# Error of the truncated Fokker–Planck equation for small oxygen clusters

## Problem

Oxygen clusters in a silicon crystal grow and shrink by single oxygen atoms. Their concentrations obey discrete rate equations, which are to be replaced by a Fokker–Planck equation truncated at second order in the cluster size.

(a) Derive the truncated equation and its flux.
(b) Find the logarithmic slope of the size distribution at zero flux from the discrete equations and from the truncated equation, for locally uniform rates.
(c) Find the relative error of the truncated slope, its form for small driving force, and bounds that hold for every driving force.
(d) Express the error as an error of the diffusion coefficient in size space.
(e) Evaluate the results for dimers and trimers at 450 °C.

## Premises and conventions

1. The size $n$ is the number of oxygen atoms in a cluster, and $f_n$ is the concentration of clusters of size $n$.
2. A cluster of size $n$ gains one atom with frequency $g_n>0$ and loses one atom with frequency $d_n>0$. No other process changes its size. The monomer concentration, which enters $g_n$, is held fixed.
3. The net flux from size $n$ to size $n+1$ is counted positive towards larger sizes:
$$J_{n+1/2}=g_nf_n-d_{n+1}f_{n+1}.$$
4. For the continuous description, $f$, $g$ and $d$ are extended to smooth functions of a real variable $n$.
5. "Locally uniform" means that $g$ and $d$ are constants over the sizes considered. For the step from dimer to trimer this gives $g_2=g$ and $d_3=d$.
6. The driving force is $X=\ln(g/d)$. It is positive where growth is the faster process and negative where dissolution is.

## Solution

### (a) The truncated equation

The concentration at size $n$ changes by the flux that enters from below minus the flux that leaves upwards:
$$\frac{\partial f_n}{\partial t}=J_{n-1/2}-J_{n+1/2}.$$
Inserting premise 3 gives
$$\frac{\partial f_n}{\partial t}=\big[g_{n-1}f_{n-1}-g_nf_n\big]+\big[d_{n+1}f_{n+1}-d_nf_n\big].$$

Each bracket is the change of a smooth function over a unit step. Taylor expansion to second order gives
$$g_{n-1}f_{n-1}-g_nf_n\approx-\frac{\partial (gf)}{\partial n}+\frac12\frac{\partial^2(gf)}{\partial n^2},$$
$$d_{n+1}f_{n+1}-d_nf_n\approx+\frac{\partial (df)}{\partial n}+\frac12\frac{\partial^2(df)}{\partial n^2}.$$

The sum is the truncated Fokker–Planck equation
$$\frac{\partial f}{\partial t}=-\frac{\partial}{\partial n}\big[(g-d)f\big]+\frac{\partial^2}{\partial n^2}\left[\frac{g+d}{2}\,f\right].$$
Its drift coefficient is $A=g-d$ and its diffusion coefficient is $D=(g+d)/2$.

Written as $\partial f/\partial t=-\partial J/\partial n$, this equation fixes $J$ up to a term independent of $n$. The discrete flux removes that freedom. Let $m=n+\tfrac12$ be the midpoint of a step. Then
$$J(m)=(gf)\big(m-\tfrac12\big)-(df)\big(m+\tfrac12\big),$$
and expansion about $m$ to first order gives
$$J\approx gf-\frac12\frac{\partial(gf)}{\partial n}-df-\frac12\frac{\partial(df)}{\partial n}
=(g-d)f-\frac{\partial}{\partial n}\left[\frac{g+d}{2}f\right].$$
The negative derivative of this expression is the right-hand side of the truncated equation, so the free term is zero. The condition $J=0$ therefore has the same meaning in both descriptions: no net transfer between neighbouring sizes.

### (b) The two zero-flux slopes

**Discrete equations.** Zero flux requires $g f_n=d f_{n+1}$, hence
$$\frac{f_{n+1}}{f_n}=\frac gd=e^{X}.$$
The logarithmic slope per added atom is
$$s=\ln f_{n+1}-\ln f_n=X.$$

**Truncated equation.** With constant $g$ and $d$, zero flux requires
$$(g-d)f=\frac{g+d}{2}\frac{\partial f}{\partial n}.$$
The solution is $f=C\,e^{s_{\rm FP}n}$ with
$$s_{\rm FP}=\frac{A}{D}=\frac{2(g-d)}{g+d}.$$
Since $f$ is exponential, the derivative of $\ln f$ equals its difference over a unit step, so $s_{\rm FP}$ and $s$ are directly comparable. Dividing numerator and denominator by $\sqrt{gd}$ and using $\sqrt{g/d}=e^{X/2}$ gives
$$s_{\rm FP}=2\,\frac{e^{X/2}-e^{-X/2}}{e^{X/2}+e^{-X/2}}=2\tanh\frac X2 .$$

**Origin of the difference.** Insert $f=Ce^{sn}$ into the discrete flux at the midpoint $m$ and divide by $Ce^{sm}$. Zero flux then reads
$$g\,e^{-s/2}-d\,e^{s/2}=0,$$
which gives $s=X$. The truncation replaces the exponentials by their linear forms:
$$g\left(1-\frac s2\right)-d\left(1+\frac s2\right)=0,$$
which gives $s=2(g-d)/(g+d)$. The error thus comes from linearising $e^{\pm s/2}$, that is, from treating the change of $\ln f$ over half a step as small.

### (c) The relative error

For $X\neq0$ define
$$\varepsilon=\frac{s_{\rm FP}-s}{s}=\frac{2\tanh(X/2)}{X}-1 .$$
This function is even in $X$, so it suffices to study $X>0$.

The derivative of $X-2\tanh(X/2)$ is $1-\operatorname{sech}^2(X/2)=\tanh^2(X/2)$, and the function vanishes at $X=0$. Therefore
$$X-2\tanh\frac X2=\int_0^X\tanh^2\frac u2\,du,
\qquad
\varepsilon=-\frac1X\int_0^X\tanh^2\frac u2\,du .$$

**Small driving force.** From $\tanh(u/2)=u/2+O(u^3)$ it follows that $\tanh^2(u/2)=u^2/4+O(u^4)$. Integration gives
$$\varepsilon=-\frac{X^2}{12}+O(X^4).$$

**Bounds for every $X\neq0$.** The derivative of $\tanh z$ is $\operatorname{sech}^2z\le1$, so $0<\tanh z<z$ for $z>0$. The integrand therefore lies between $0$ and $u^2/4$ for $u>0$, and
$$-\frac{X^2}{12}<\varepsilon<0 .$$
In addition, $\tanh(X/2)/X$ is positive, so $\varepsilon>-1$. The truncated slope has the correct sign and too small a magnitude. The quadratic expression overstates the size of the error, and it violates the bound $\varepsilon>-1$ as soon as $X^2>12$.

**Effect on the populations.** The ratio of neighbouring concentrations is $e^{X}$ in the discrete equations and $e^{s_{\rm FP}}$ in the truncated equation. The truncated ratio is therefore wrong by the factor
$$\frac{e^{s_{\rm FP}}}{e^{X}}=e^{\varepsilon X}.$$
For $X<0$ the exponent is positive, and the larger cluster is overpopulated relative to the smaller one. Since $|\tanh(X/2)|<1$, the truncated slope satisfies $|s_{\rm FP}|<2$. Its concentration ratio thus stays above $e^{-2}$ however strongly dissolution dominates, whereas the discrete ratio $e^X$ tends to zero as $X\to-\infty$.

### (d) The error as an excess of diffusion

Keep the drift $A=g-d$ and ask which constant diffusion coefficient $D^*$ would reproduce the discrete slope. The condition $A/D^*=X$ gives
$$D^*=\frac{g-d}{\ln(g/d)} ,$$
the logarithmic mean of $g$ and $d$. The truncated equation uses their arithmetic mean instead. The ratio is
$$\frac{D}{D^*}=\frac{g+d}{2(g-d)}\,X=\frac X2\coth\frac X2=\frac1{1+\varepsilon}.$$
Because $-1<\varepsilon<0$, this ratio exceeds 1. At the given drift, the truncated equation has too much diffusion in size space, which flattens the zero-flux distribution.

### (e) Dimers and trimers at 450 °C

**Driving force from the free energy.** Let $G_n$ be the free energy of forming a cluster of size $n$ from monomers at their fixed chemical potential, with the multiplicity of its configurations included. For dilute clusters with a common density of sites, the equilibrium concentrations are proportional to $e^{-G_n/k_BT}$. Detailed balance requires the flux between dimers and trimers to vanish at these concentrations:
$$g_2\,e^{-G_2/k_BT}=d_3\,e^{-G_3/k_BT}.$$
With $\Delta G=G_3-G_2$ this gives
$$X=\ln\frac{g_2}{d_3}=-\frac{\Delta G}{k_BT}.$$

**Input.** The absolute temperature is $T=$ 723.15 K. The model takes an assumed value $\Delta G=$ 0.25 eV, so the numbers below belong to this model. The positive sign means that adding an atom to a dimer costs free energy, and hence $X<0$.

**Evaluation.** The driving force is $X=$ −4.01, which corresponds to $g/d=$ 0.0181. The formulas of parts (b) to (d) then give:

| Quantity | Formula | Value |
|---|---|---|
| Discrete slope | $X$ | −4.01 |
| Truncated slope | $2\tanh(X/2)$ | −1.93 |
| Relative error of the slope | $2\tanh(X/2)/X-1$ | −51.9 % |
| Quadratic expression | $-X^2/12$ | −134 % |
| Trimer-to-dimer ratio, discrete | $e^{X}$ | 0.0181 |
| Trimer-to-dimer ratio, truncated | $e^{s_{\rm FP}}$ | 0.145 |
| Excess of diffusion | $D/D^*$ | 2.08 |

The quadratic expression lies below −100 %, which part (c) excludes for the true error, so the full formula must be used at this driving force. The truncated equation overestimates the zero-flux trimer concentration, at a given dimer concentration, by the factor $e^{\varepsilon X}=$ 8.03.

The plot below shows the relative error $\varepsilon$ of the truncated slope and its quadratic expression against $|X|$, for locally uniform rates and zero flux. The two curves agree at small driving force and separate as $|X|$ grows. The quadratic expression crosses the bound $\varepsilon=-1$ before the model value $|X|=$ 4.01 is reached, whereas the full error stays above it.

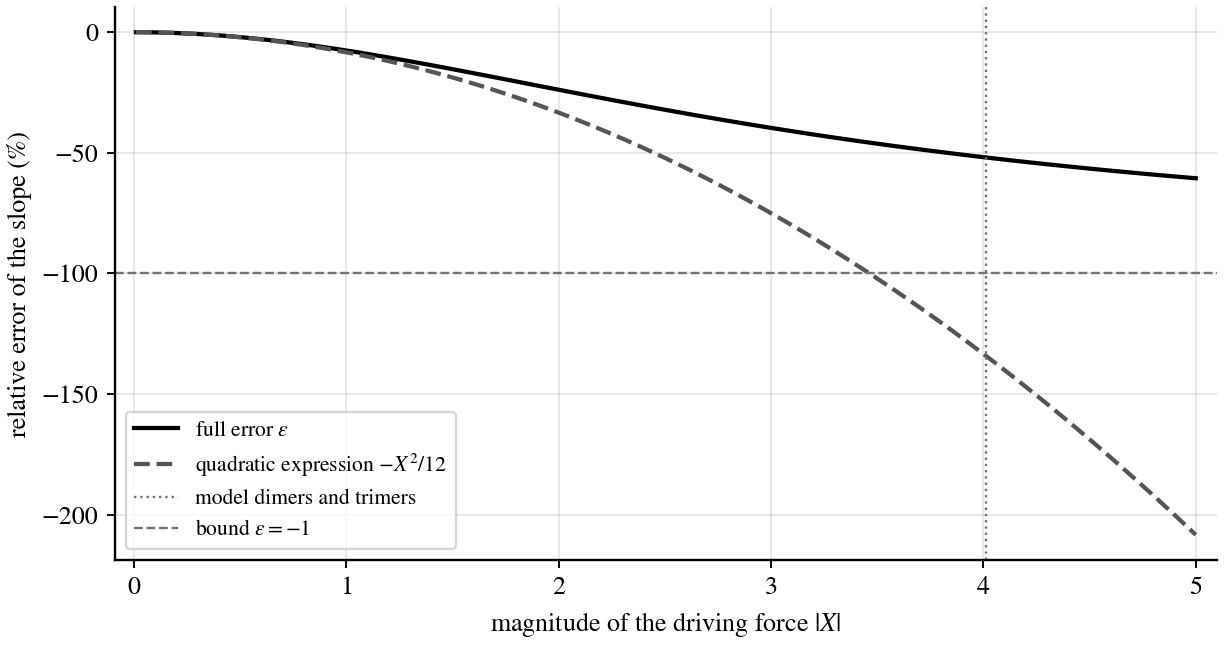

**Result.** For locally uniform rates and zero flux,
$$s_{\rm FP}=2\tanh\frac X2,\qquad s=X,\qquad \varepsilon=\frac{2\tanh(X/2)}{X}-1,$$
with $\varepsilon\to-X^2/12$ for small $X$. For the model dimers and trimers at 450 °C the relative error of the slope is −51.9 %.